PARABOLIC COMPOUND GROWTH REDUCED BY SOLUTE LOSS INTO TIN: MARGIN COMMENTS

The statement under comment. A compound layer of thickness x lies between solid Cu and solid Sn. Cu is the only mobile species in the layer. Its arrival alone would thicken the layer at the rate K/x, but part of it passes on into semi-infinite tin that is not saturated with Cu. The layer then grows as

x = L√t, L = √(g² + S²) − g, S²/2 = K, g = (Δ/C_b)√(D/π).

S is taken positive.

C_b is the number of Cu atoms per volume of compound. D is the diffusivity of Cu in tin. Δ = c_e − c₀ is the difference between the equilibrium Cu content c_e of tin beside the compound and the initial content c₀ of the tin. All contents are numbers of atoms per volume.

The comments derive this law and then run it backwards. From layer thicknesses on saturated and on half-saturated tin they infer K, g and D, with their uncertainties.

On "the rate K/x"

Sn does not move through the layer, so new compound forms at the face towards the tin. One compound is assumed to be present, with fixed Cu contents at its two faces and a Cu flux J that is uniform across it. If D_b is the diffusivity of Cu in the compound, integrating Fick's law through the layer gives

J x = ∫ D_b dC,

taken between the two face contents. The right side does not depend on x or t at fixed temperature. Calling it C_b K defines K, and J = C_b K/x. If all arriving Cu stayed in new compound, C_b dx/dt would equal J, hence dx/dt = K/x.

K is thus an area per time, and it contains the width of the compound's composition range as well as a diffusivity.

On "part of it passes on into tin"

Let z be the distance into the tin from the compound. Take the boundary to be at rest relative to the tin, a premise that a later comment removes. The tin starts with the uniform content c₀, and local equilibrium holds its face at c_e. The solution of the diffusion equation is

c = c₀ + Δ erfc[z/(2√(Dt))].

The derivative of erfc(u) at u = 0 is −2/√π. The flux into the tin at z = 0 is therefore

j = −D ∂c/∂z = Δ√(D/(πt)) = C_b g/√t.

Its time integral, the Cu lost per area, is 2C_b g√t. For tin with the fraction f of its equilibrium content, c₀ = f c_e and Δ = (1 − f)c_e. Half-saturated tin has f = 1/2, so its g is half that of Cu-free tin at the same temperature.

On "grows as L√t"

The Cu that arrives and does not leave builds compound:

dx/dt = K/x − g/√t.

Insert x = L√t. Each term is then a constant divided by √t, and the constants must satisfy

L/2 = K/L − g, or L² + 2gL − S² = 0.

The product of the two roots is −S², so one root is positive, and it is L = √(g² + S²) − g. The parabolic law survives the loss because supply and loss fall with time in the same proportion. A plot of x against √t for one couple is straight with or without loss, so its straightness does not reveal g.

On the layer that was there at the start

A layer may have a thickness x₀ > 0 when the tin, still uniform, begins to take up Cu. Write x = y√t with y variable. The growth equation becomes

t dy/dt = K/y − g − y/2.

The right side decreases with y and vanishes at y = L. A value of y above L falls and one below L rises, so L is approached from any positive start. Near L the slope of the right side is −K/L² − 1/2, which by the quadratic equals −(1 + g/L). A small deviation of y therefore dies as t^−(1 + g/L), and the corresponding deviation of x dies as t^−(1/2 + g/L). The loss term makes the layer forget its initial thickness faster.

On what the missing thickness says about the missing Cu

In saturated tin Δ = 0, hence g = 0 and L = S, and the layer grows as x = S√t. The face contents of the compound are the same as in unsaturated tin, because both couples are in local equilibrium at the same temperature. Both therefore have the same K.

In the unsaturated couple, the Cu supplied per area up to time t is the integral of C_b K/(L√t), which is C_b S²√t/L. The layer keeps C_b L√t of it. The fraction kept is

(L/S)²,

and the fraction lost to the tin is φ = 1 − (L/S)² = gL/K. The relative deficit in thickness, 1 − L/S, is smaller than φ by the factor 1 + L/S. The reason is the supply K/x: a thinner layer passes more Cu.

The readings

Two model couples are held at one temperature. In the first the tin is saturated with Cu. In the second it holds the fraction f = 0.50 of the equilibrium content, with a standard uncertainty of 0.02. Each tin body is 4 cm long. The mean layer thicknesses below were made for this exercise and rounded as data are.

Time in s: thickness on saturated tin; thickness on half-saturated tin
1.0 × 10⁵: 1.02 µm; 0.76 µm
4.0 × 10⁵: 1.98 µm; 1.59 µm
9.0 × 10⁵: 3.03 µm; 2.33 µm
1.6 × 10⁶: 3.99 µm; 3.13 µm

Each thickness has the standard uncertainty σ = 0.03 µm, rounding included. The errors of different readings are taken as independent, and those of the times as zero.

Two contents are assumed for the model: C_b = 3 × 10²² cm⁻³ in the compound and c_e = 3 × 10¹⁹ cm⁻³ in saturated tin. They enter when D is extracted from g. The inferred K, g and D belong to this model and its made-up readings.

From readings to slopes

Each couple gives a line through the origin in the variable √t. Minimising Σ(xᵢ − L√tᵢ)² with respect to L gives

L = Σ xᵢ√tᵢ / Σ tᵢ,

and the same formula gives S from the saturated couple. The error of L is Σ δxᵢ√tᵢ / Σ tᵢ. Squaring it and averaging over independent errors leaves the variance σ²/Σ tᵢ. Both couples have the same times, so both slopes have the same standard uncertainty σ_L = σ/√(Σ tᵢ).

The readings yield
S = 3.17 nm/√s,
L = 2.47 nm/√s,
σ_L = 0.017 nm/√s.

Every reading lies within σ of its fitted line. The data are consistent with parabolic growth in both couples, and the difference between the slopes carries the information on the loss.

From slopes to K and g

One slope cannot fix two parameters: every pair with K = L²/2 + gL gives the same L. The saturated couple supplies the second relation, K = S²/2. Eliminating K gives

g = (S²/L − L)/2.

With the slopes fitted to the readings,
K = 5.01 nm²/s,
g = 0.791 nm/√s.

The lost fraction is φ = 0.390, while the deficit in thickness is 0.219 of the thickness on saturated tin. Treating the second number as the lost fraction would understate the loss.

The diffusivity in tin follows by solving the definition of g for D:

D = π[g C_b/((1 − f)c_e)]² = 7.86 × 10⁻¹² m²/s.

The thicknesses determine g. To separate D from the contents inside g takes C_b, c_e and f in addition.

How independent errors carry through

The following steps are linear in the errors. From K = S²/2, the standard uncertainty of K is S σ_L = 0.055 nm²/s, a relative value of 1.1 percent.

For g the derivatives are

∂g/∂S = S/L,
∂g/∂L = −(S² + L²)/(2L²).

The two slopes come from separate couples and have independent errors, so the variances add:

σ_g = σ_L √[(S/L)² + ((S² + L²)/(2L²))²].

The result is σ_g = 0.032 nm/√s, or 4.0 percent of g. This relative error exceeds that of K because g measures a difference. Writing g = (S − L)(1 + S/L)/2 shows the case of weak loss: as L approaches S, g tends to S − L and σ_g tends to √2 σ_L. The relative error of g then grows as √2 σ_L/(S − L).

D is proportional to g² and to (1 − f)⁻². Hence

σ_D/D = 2√[(σ_g/g)² + (σ_f/(1 − f))²].

The thicknesses contribute 8.1 percent and the solute fraction contributes 8.0 percent. Together they make 11 percent, so

D = 7.9 × 10⁻¹² m²/s with the standard uncertainty σ_D = 9 × 10⁻¹³ m²/s.

The assumed C_b and c_e are held fixed here. Since D varies as (C_b/c_e)², a small relative change of that ratio changes D by twice as much.

How shared and unshared errors differ

Suppose the length scale of the microscope is wrong by the small fraction ε in both couples. S and L change by the same factor 1 + ε. Because g is homogeneous of first degree in S and L, it changes by that factor too. K and D each change by 2ε. The subtraction in g does not amplify a shared error of scale.

A temperature difference between the couples acts otherwise. Let the K obtained from the saturated couple exceed that of the half-saturated couple by the small fraction δ. At fixed L, the relation g = K/L − L/2 gives a change K δ/L in g, and so

δg/g = K δ/(gL) = δ/φ.

For the present data the factor 1/φ is 2.56. The relative error of D is twice δg/g. An error of K that the two couples do not share is therefore amplified, the more so the smaller the lost fraction.

On the boundary taken to be at rest

Growth consumes tin. Let r be the volume of tin consumed per volume of compound formed, and take r = 0.7 as an assumed value. Solute is taken to leave the volume of the tin unchanged. Relative to the tin atoms the boundary then advances by r x, and it swallows tin of content c_e. The Cu balance at the boundary becomes

(C_b − r c_e) dx/dt = C_b K/x − j.

In coordinates fixed to the tin, the boundary lies at 2b√(Dt) with b = rL/(2√D). The solution that equals c_e there is

c = c₀ + Δ erfc[z/(2√(Dt))]/erfc(b),

with z now measured from the initial position of the boundary. Its flux at the boundary is the fixed-boundary value Δ√(D/(πt)) multiplied by exp(−b²)/erfc(b). The growth constant therefore obeys

(1 − r c_e/C_b) L/2 = K/L − g exp(−b²)/erfc(b).

The simple law follows when r c_e/C_b and b both tend to zero. That is the precise sense in which the solute content must be small, together with the condition that the boundary move slowly compared with diffusion in tin.

For saturated tin the same balance gives K = (1 − r c_e/C_b)S²/2. Solving the full pair of equations for D, with the measured S and L, changes D by −0.21 percent. This is less than a tenth of its relative standard uncertainty, so the fixed-boundary value of D stands within the error of these data.

On "semi-infinite tin"

The inferred D allows a check of this premise. At the last reading, the semi-infinite solution predicts at the far end of the tin a rise in Cu content equal to Δ times

erfc[ℓ/(2√(Dt))] = 2 × 10⁻¹⁵,

where ℓ is the length of the tin body. The rise is less than a millionth of Δ, so the profile used for the loss is consistent with the finite length.

A prediction that can refute the model

Cu-free tin at the same temperature has the loss constant γ = g/(1 − f). Its layer must grow with

L₀ = √(γ² + S²) − γ.

The prediction is L₀ = 1.96 nm/√s, which makes 2.48 µm at the time of the last reading.

Its uncertainty cannot be found by treating K and g as independent, since both contain S. The errors have to be traced to S, L and f. Differentiating L₀² + 2γL₀ = S² gives

(L₀ + γ) dL₀ = S dS − L₀ dγ,
dγ = dg/(1 − f) + g df/(1 − f)².

With dg from the derivatives ∂g/∂S and ∂g/∂L, the coefficients of the three independent errors are

a_S = [S − L₀S/(L(1 − f))]/(L₀ + γ),
a_L = L₀(S² + L²)/[2L²(1 − f)(L₀ + γ)],
a_f = −L₀g/[(1 − f)²(L₀ + γ)].

Here a_S is negative: a larger S raises the inferred supply, but it raises the inferred loss by more. The variance of L₀ is (a_S² + a_L²)σ_L² + a_f²σ_f². At the time of the last reading this gives the predicted thickness a standard uncertainty of 0.056 µm.

A third couple with Cu-free tin tests the model without a new parameter. The prediction uses neither C_b nor c_e, because both cancel in the ratio γ/g. A measured thickness that differs from the prediction by many combined standard uncertainties would speak against the model or its stated inputs.

The line predicted for Cu-free tin lies below both fitted lines, and its gap to the line for half-saturated tin is narrower than the gap between the two fitted lines. Plotted is the layer thickness x against √t for the three couples at the same temperature, with f = 0.50 in the half-saturated tin. The points are the readings from which S and L were fitted; the lowest line has none yet and awaits the third couple.

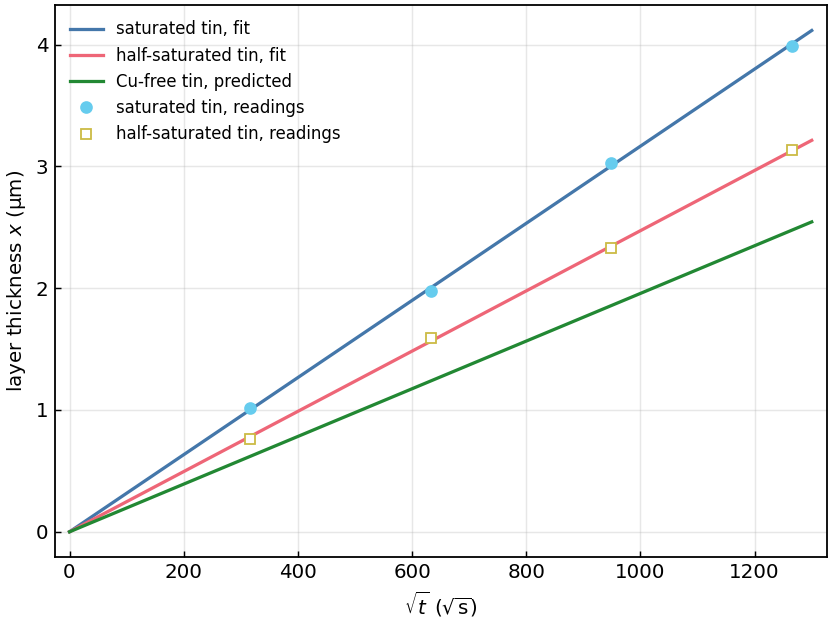

